Expected flip-flop errors from a spurious clock pulse

The statement. A clock branch of period T drives N flip-flops. A false capturing pulse occurs uniformly in the cycle. The data change with probability a and settle cleanly at a time tₐ after the true edge. The number K of early captures then has the expectation

⟨K⟩ = N a (1 − tₐ/T).   (1)

Angle brackets denote an expectation and P(…) a probability. Comments 1 to 5 turn the phrases of the statement into premises, and comments 6 to 8 prove it. The later comments derive the scatter of K, the effect of relaxing the premises, and the number of wrong bits passed to the next stage.

1. At "flip-flops": the sampling rule

Premise I. The flip-flops are edge-triggered. At each capturing edge of the clock, a flip-flop stores the bit present at its data input and keeps it until the next capturing edge. Sampling is instantaneous, and the output follows the stored bit after a fixed positive delay. The true capturing edges reach all N flip-flops together, at the times 0, T, 2T and so on.

Time is measured from the true edge that opens the cycle under study. Because the output delay is positive, a sample taken at an edge cannot be influenced by an output change that the same edge causes. The bits taken at a first false edge can therefore be read from the fault-free input waveforms, even if some outputs are fed back to the inputs.

2. At "false capturing pulse": the event is an edge

Premise II. The circuit runs without fault up to a time τ, with 0 < τ < T. At τ one additional capturing edge reaches all N flip-flops, and they respond to it as they would to a true edge. The true edges are neither moved nor removed.

For flip-flops that capture on a rising edge, an upward pulse lying within the low phase of the clock supplies a rising edge at its start. A downward pulse lying within the high phase supplies one at its end. In both cases τ means the time of that rising edge. Premise II takes the capture as given, so (1) is a count per capturing pulse. The frequency of such pulses is a separate quantity, introduced in comment 5.

3. At "change with probability a": the convention for a

Number the flip-flops i = 1, …, N. Let uᵢ be the bit that flip-flop i stores at time 0, and vᵢ the bit that it would store at time T in fault-free operation. Define Cᵢ = 1 if vᵢ ≠ uᵢ and Cᵢ = 0 if vᵢ = uᵢ.

Premise III. For every i, P(Cᵢ = 1) = a, with 0 < a < 1.

A variable that takes the values 0 and 1 has an expectation equal to the probability of the value 1, so ⟨Cᵢ⟩ = a. This a counts changes in both directions: a = P(0→1) + P(1→0). The difference P(0→1) − P(1→0) equals P(vᵢ = 1) − P(uᵢ = 1). If the probability of a 1 is the same in successive cycles, that difference vanishes and a = 2P(0→1). An activity defined by rising transitions must then be doubled before it is put into (1). If successive bits are also independent, each being 1 with probability b, then a = 2b(1 − b).

4. At "settle cleanly": the input waveform

Premise IV. In fault-free operation the input of flip-flop i equals uᵢ for 0 ≤ t < tₐ and equals vᵢ for tₐ < t ≤ T. The time tₐ is fixed, is the same for all inputs, and satisfies 0 < tₐ < T.

The input starts the cycle at uᵢ because uᵢ is, by definition, the value sampled from it at time 0. Input and stored bit thus agree at the start of the cycle. The content of "cleanly" is that an input with Cᵢ = 1 makes a single transition, at tₐ, and that an input with Cᵢ = 0 makes none. Since tₐ is measured from the clock edge, it includes the output delay of whatever launches the data as well as the delay of the logic in between.

5. At "uniformly": where the distribution comes from

Premise V. The time τ has the constant probability density 1/T on the interval from 0 to T, and it is independent of the fault-free data waveforms.

This premise follows if false edges arrive as a Poisson process of constant rate λ, independent of clock and data. In such a process an interval of length s contains n edges with probability (λs)ⁿ exp(−λs)/n!, and the counts in disjoint intervals are independent. Given that the cycle contains one false edge, the event τ < s means one edge before s and none between s and T. Hence

P(τ < s) = [λs exp(−λs)] [exp(−λ(T − s))] / [λT exp(−λT)] = s/T.   (2)

The derivative with respect to s is the density 1/T. The rate λ has cancelled, which is why it does not appear in (1).

6. At "early capture": the four cases for one flip-flop

An early capture is a change of the stored bit caused by the false edge. Just before τ the flip-flop holds uᵢ, and just after τ it holds the value that its input had at τ. Premise IV leaves four cases.

• Cᵢ = 0 and τ < tₐ. The input is uᵢ, and the stored bit is rewritten with its own value.
• Cᵢ = 0 and τ > tₐ. The input is vᵢ, which equals uᵢ, and again nothing changes.
• Cᵢ = 1 and τ < tₐ. The new bit has not arrived, so uᵢ is stored again.
• Cᵢ = 1 and τ > tₐ. The new bit has arrived, and vᵢ replaces uᵢ at τ instead of at T.

The coincidence τ = tₐ has probability zero by Premise V and contributes nothing to an expectation. The fourth case is the early capture. Define W = 1 if τ > tₐ and W = 0 otherwise. The number of early captures in flip-flop i, which is 0 or 1, is then the product

Kᵢ = Cᵢ W.   (3)

The factor W carries no index, because all flip-flops share the same false edge and the same settling time.

7. At the factor 1 − tₐ/T: the vulnerable part of the cycle

Write p for the probability that W = 1. Integrating the density 1/T from tₐ to T gives

p = ⟨W⟩ = (T − tₐ)/T = 1 − tₐ/T.   (4)

The vulnerable interval is the one after the data have settled, during which a new bit waits at the input for the next true edge.

By the definition of covariance, ⟨Cᵢ W⟩ = ⟨Cᵢ⟩⟨W⟩ + Cov(Cᵢ, W). The variable W depends on τ alone and Cᵢ on the data alone, so the independence in Premise V makes the covariance zero. Therefore

⟨Kᵢ⟩ = a p.   (5)

The two halves of Premise V have done different jobs: independence gave the product, and uniformity gave the value of p. For another distribution of τ, still independent of the data, (5) holds with p = P(τ > tₐ). If τ is uniform over the second half of the cycle, for example, p is the smaller of 1 and 2(1 − tₐ/T).

8. At the factor N: adding the flip-flops

The total count is K = K₁ + K₂ + … , with one term for each of the N flip-flops. The expectation of a finite sum is the sum of the expectations, whether or not the terms are independent. With (4) and (5),

⟨K⟩ = Σᵢ ⟨Kᵢ⟩ = N a p = N a (1 − tₐ/T).

This proves (1) under Premises I to V. No relation between different data inputs was used, so the result holds for correlated bits too, including N inputs that all change together.

As tₐ tends to 0, the mean tends to N a: every changing bit is caught early. As tₐ tends to T, the mean tends to zero with the length of the vulnerable interval. At fixed tₐ the derivative of (1) with respect to T is N a tₐ/T², which is positive. Slowing the clock therefore raises the expected number of early captures per false pulse, and so does shortening tₐ at a fixed period.

9. At "expected": the scatter about the mean

Let M = Σᵢ Cᵢ be the number of inputs that change in the cycle, so that ⟨M⟩ = N a. Summing (3) over i gives

K = W M.   (6)

With probability 1 − p the pulse comes before the data and captures nothing early. With probability p it comes after them and captures all M changing bits at once. Equation (1) is the weighted average of these two outcomes.

Since W² = W and W is independent of M, the second moment is ⟨K²⟩ = p⟨M²⟩ = p(Var M + N²a²). Subtracting ⟨K⟩² = p²N²a² leaves

Var K = p Var M + p(1 − p) N²a².   (7)

The first term comes from the data and the second from the timing of the pulse. The first cannot be negative, so the standard deviation σ of K obeys

σ/⟨K⟩ ≥ √[(1 − p)/p] = √[tₐ/(T − tₐ)].   (8)

This bound contains no N. Putting more flip-flops on the branch does not drive the relative scatter to zero, because all of them share the single random time τ.

10. At "expected", continued: the full distribution

The distribution of K requires the joint statistics of the data.

Premise VI, used where it is named. The variables Cᵢ are mutually independent.

Then M is binomial, with P(M = k) = [N!/(k!(N − k)!)] aᵏ (1 − a)^(N − k) and Var M = N a(1 − a). By (6), P(K = k) = p P(M = k) for k ≥ 1. Summing over these k gives the probability of at least one early capture, and (7) gives the variance:

P(K ≥ 1) = p [1 − (1 − a)^N],   (9)

Var K = p N a(1 − a) + p(1 − p) N²a².   (10)

Even with independent data the captures are correlated. For i ≠ j, ⟨Kᵢ Kⱼ⟩ = a²p, so Cov(Kᵢ, Kⱼ) = a²p(1 − p). A set of N independent captures, each of probability a p, would have the same mean (1) but the variance N a p(1 − a p). Equation (10) exceeds this by N(N − 1) a²p(1 − p), which is the sum of the covariances over all ordered pairs.

The probability of a count near the mean can be bounded. Suppose p < 2/3. For K to lie between ⟨K⟩/2 and 3⟨K⟩/2, W must be 1, and M must fall at least N a(1 − 3p/2) below its own mean. Chebyshev's inequality limits the probability of a deviation of size d or more to Var M/d². Hence

P(⟨K⟩/2 ≤ K ≤ 3⟨K⟩/2) ≤ p(1 − a)/[N a (1 − 3p/2)²].   (11)

At fixed a and p this bound falls as 1/N. On a sufficiently large branch, a single pulse is therefore unlikely to produce a count close to the expected one.

11. At "a time tₐ": inputs that differ from one another

Keep Premises I, II and V, and allow any input waveforms. Let mᵢ(t) be the probability that the fault-free input i differs from uᵢ at time t. A false edge at τ alters the stored bit with probability mᵢ(τ). Averaging over τ and summing over i gives

⟨K⟩ = (1/T) Σᵢ ∫₀ᵀ mᵢ(t) dt.   (12)

Each flip-flop contributes the mean fraction of the cycle during which its input disagrees with its stored bit.

Now let input i change cleanly with its own probability aᵢ at its own time tᵢ. Then mᵢ is 0 before tᵢ and aᵢ afterwards, and (12) becomes

⟨K⟩ = Σᵢ aᵢ (1 − tᵢ/T) = N aₘ (1 − tₘ/T),   (13)

where aₘ = (Σᵢ aᵢ)/N and tₘ = (Σᵢ aᵢ tᵢ)/(Σᵢ aᵢ). The form of (1) survives, with the plain mean of the change probabilities and with the settling times averaged using those probabilities as weights.

12. At "cleanly", continued: inputs that toggle before settling

Suppose each input holds uᵢ up to a time t₀, may toggle any number of times between t₀ and tₐ, and holds vᵢ afterwards. Let K still count the stored bits that the false edge alters. Then mᵢ is 0 before t₀, equals a after tₐ, and lies between 0 and 1 in the interval between. Equation (12) gives

N a (1 − tₐ/T) ≤ ⟨K⟩ ≤ N a (1 − tₐ/T) + N (tₐ − t₀)/T.   (14)

With tₐ read as the time of final settling, (1) is thus a lower bound. The added term carries no factor a, because an input that ends the cycle at its old value can still be sampled during a temporary excursion. The remaining comments return to Premise IV.

13. At "edge": finite setup and hold times

Premise VII. The inputs of the N flip-flops come from circuitry that false edges do not affect, so they keep their fault-free waveforms after τ as well.

For this comment, replace instantaneous sampling by the following rule, with a setup time tₛ ≥ 0 and a hold time tₕ ≥ 0. An edge at τ stores the input value if the input is constant from τ − tₛ to τ + tₕ. If the input changes within that interval, the flip-flop takes either the old or the new value. Assume tₕ < tₐ < T − tₛ, so that the true edges sample correctly.

A changing bit is now certain to be captured for τ > tₐ + tₛ and certain to be missed for τ < tₐ − tₕ. Between these times let it be captured with some probability q(τ). Averaging over τ gives

⟨K⟩ = (N a/T) [T − tₐ − tₛ + ∫ q(τ) dτ],

with the integral taken from tₐ − tₕ to tₐ + tₛ. Since 0 ≤ q ≤ 1, the integral lies between 0 and tₛ + tₕ, and so

N a [1 − (tₐ + tₛ)/T] ≤ ⟨K⟩ ≤ N a [1 − (tₐ − tₕ)/T].   (15)

These bounds enclose (1), are N a(tₛ + tₕ)/T apart, and require no knowledge of q. The remaining comments return to instantaneous sampling.

14. At "errors": an early bit is wrong for a limited time

Under Premise VII the true edge at T stores vᵢ, whatever the flip-flop held before. From T onwards, the N stored bits therefore agree with those of the fault-free circuit. An early capture makes a stored bit wrong from τ to T, and the output shows the same error shifted by the output delay.

Given an early capture, τ is uniform between tₐ and T. The duration T − τ of the error is then uniform between 0 and T − tₐ, and its mean is

⟨T − τ⟩ = (T − tₐ)/2, given an early capture.   (16)

For the error to outlast the cycle, another storage element has to sample it.

15. At "errors", continued: wrong bits in the next stage

Premise VIII. Each of the N flip-flops drives one receiving flip-flop of its own. The receivers obey Premise I and are clocked by an undisturbed branch with the same true edges. A bit stored in flip-flop i at time t reaches the input of its receiver at t + tₚ. The path delay tₚ includes the output delay and satisfies 0 < tₚ < T.

Without a fault, the receiver samples uᵢ at time T and vᵢ at time 2T. After an early capture, vᵢ reaches it at τ + tₚ. If τ + tₚ > T, the receiver still samples uᵢ at T, and its sequence of stored bits is correct. If τ + tₚ < T, it samples vᵢ at T and again at 2T, so the bit uᵢ is lost.

A wrong bit is thus stored in the receiver when Cᵢ = 1 and tₐ < τ < T − tₚ, and in no other case. This interval has the length T − tₐ − tₚ if that is positive, and is empty otherwise. The probability that τ falls in it is

r = max[0, 1 − (tₐ + tₚ)/T].   (17)

Let L be the number of wrong bits in the receivers just after T. The steps from (3) to (10) apply again, with the indicator of this interval in place of W and with r in place of p. They give

⟨L⟩ = N a r,   (18)

and, with Premise VI,

P(L ≥ 1) = r [1 − (1 − a)^N].   (19)

Since r < p, the mean number of early captures is an upper bound on the mean number of wrong bits in the receivers. If tₐ + tₚ ≥ T, then L is zero although (1) is positive: a false edge late enough to catch the new bit is too late to deliver it before the next true edge.

16. From a count per pulse to a rate

Let the false edges form the Poisson process of comment 5, so that a cycle may contain any number of them, each acting as in Premise II. By Premise VII every cycle starts with the correct bits in the N flip-flops. The first false edge after tₐ stores vᵢ, and later ones in the same cycle store it again. A changing bit is therefore captured early if at least one false edge falls in an interval of length pT, which has the probability 1 − exp(−λpT). The mean number of early captures per unit time is

Γ₁ = (N a/T) [1 − exp(−λpT)].   (20)

For z ≥ 0, the difference z − [1 − exp(−z)] is the integral of 1 − exp(−s) from 0 to z. The integrand lies between 0 and s, so the difference lies between 0 and z²/2. Replacing 1 − exp(−z) by z thus gives a value that is too high by at most the fraction z/2 of itself.

The same argument applies to the interval of length rT under Premise VIII. Write Γ₂ for the rate of wrong bits in the receivers, and Γ₃ for the rate of failing cycles, meaning cycles that leave at least one such bit. With Premise VI for Γ₃,

Γ₁ ≈ λ N a p,   Γ₂ ≈ λ N a r,   Γ₃ ≈ λ r [1 − (1 − a)^N].   (21)

Each of these is too high by at most the fraction λT/2 of itself. For r > 0, the ratio Γ₂/Γ₃ = N a/[1 − (1 − a)^N] is the mean number of wrong bits in a failing cycle. At fixed λ the rate of wrong bits grows in proportion to N, whereas the rate of failing cycles cannot exceed λr.

17. Numerical illustration: a regional clock driver

A regional clock driver feeds N = 2000 flip-flops. Take a model circuit that obeys Premises I to VIII, with these assumed parameters: period T = 1000 ps, change probability a = 0.15, settling time tₐ = 600 ps, path delay to the receivers tₚ = 250 ps, and a rate of false edges at the driver output λ = 1.0 × 10⁻¹¹ s⁻¹. All results below are those of this model.

The vulnerable interval lasts 400 ps, so (4) gives p = 0.40. On average N a = 300 inputs change in a cycle. By (1), the expected number of early captures per false pulse is

⟨K⟩ = 2000 × 0.15 × 0.40 = 120.

With probability 0.60 a pulse arrives before the data and captures nothing early. With probability 0.40 it captures a burst whose size has the mean 300 and the standard deviation 16.0. Equation (10) gives σ = 147 for K, which is larger than its mean. Independent captures with the same mean would have a standard deviation of 10.6. By (11), the probability that one pulse yields between 60 and 180 early captures is no greater than 0.0071.

If sampling has an assumed setup time of 30 ps and an assumed hold time of 20 ps, (15) places ⟨K⟩ between 111 and 126. With instantaneous sampling, (16) shows that an early bit stays wrong for 200 ps on average.

The interval in which a false edge corrupts the receivers lasts 150 ps, so r = 0.15. By (18) and (19), a false pulse leaves on average ⟨L⟩ = 45 wrong bits in the next stage, and it leaves at least one with probability 0.15.

The mean numbers of early captures, ⟨K⟩, and of wrong bits in the receivers, ⟨L⟩, per false pulse are plotted against the settling time tₐ together with the standard deviation σ of K, for N = 2000, a = 0.15, T = 1000 ps and tₚ = 250 ps. The two means fall along parallel lines until ⟨L⟩ reaches zero at tₐ = T − tₚ = 750 ps, beyond which early captures still occur but none corrupts a receiver. The scatter σ is largest near tₐ = T/2 and exceeds ⟨K⟩ at all later settling times, including the assumed 600 ps.

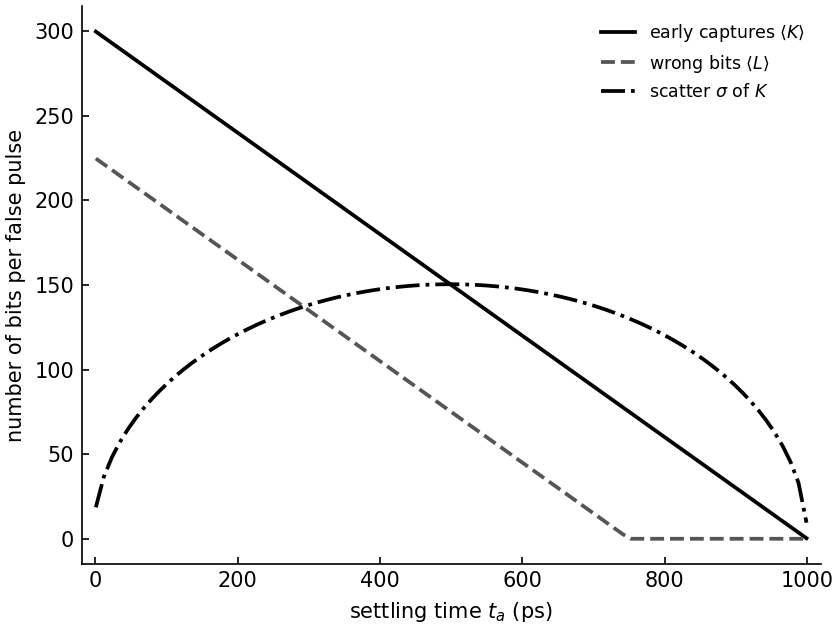

The fraction λT/2 that bounds the error of (21) is 5.0 × 10⁻²¹. The rates are Γ₁ = 1.2 × 10⁻⁹ s⁻¹ for early captures, Γ₂ = 4.5 × 10⁻¹⁰ s⁻¹ for wrong bits in the receivers, and Γ₃ = 1.5 × 10⁻¹² s⁻¹ for failing cycles. Each failing cycle carries on average 300 wrong bits.